Three trial steps on a model surface for an oxygen atom hopping in silicon, one update each. The symmetric rank-one (SR1) formula starts from curvature $k=3$ in every direction and corrects it with the gradient change $y$ along one step $s$. All curvatures here are in $10^3$ eV/nm². Each arc collects the steps that would give the same new eigenvalue.

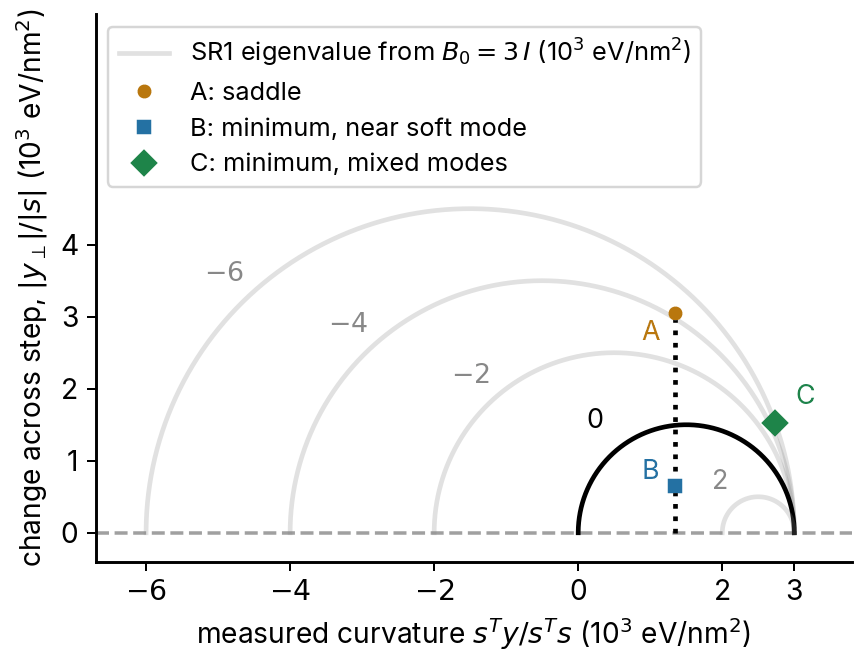

Compare the arcs nearest A and C. C belongs to a true minimum, yet its eigenvalue comes out more negative than the saddle's. Why?

Every arc has its right foot at 3, my own starting guess. Its left foot is the eigenvalue $L$ that SR1 reports. With $b$ the horizontal and $p$ the vertical coordinate of a point, the semicircle gives

$$p^2=(b-L)(k-b)\quad\Rightarrow\quad L=b-\frac{p^2}{k-b}.$$

C sits close to the right foot, so $k-b$ is small and $L$ plunges. Suspicion: the guess is too soft. The stiffest mode has curvature 5, at the minimum and at the saddle alike.

Test: keep C where it is and move the right foot to 5. Reading C as $(2.7,\,1.5)$,

$$L\approx2.7-\frac{2.25}{2.3}\approx1.7.$$

The false alarm is gone.

This is more than luck. On a quadratic surface, the true Hessian has a semicircle of its own, from its lowest to its highest eigenvalue, and no step can land outside it. So if $k$ is at least the highest eigenvalue, $L$ can't fall below the lowest one. A negative $L$ is then proof of an unstable mode, from a single step.

Does A pass? Read its height and put it through the same formula with $k=5$. I get about $-1.2$: still negative, and safely above the saddle's true $-1.46$.

Too stiff a guess has its own price. $L$ reaches zero at

$$k=b+\frac{p^2}{b},$$

which for A is about 8. Between 5 and there, this one step exposes the saddle; beyond, SR1 reports no negative mode. For the next surface: estimate the stiffest mode first, then start just above it.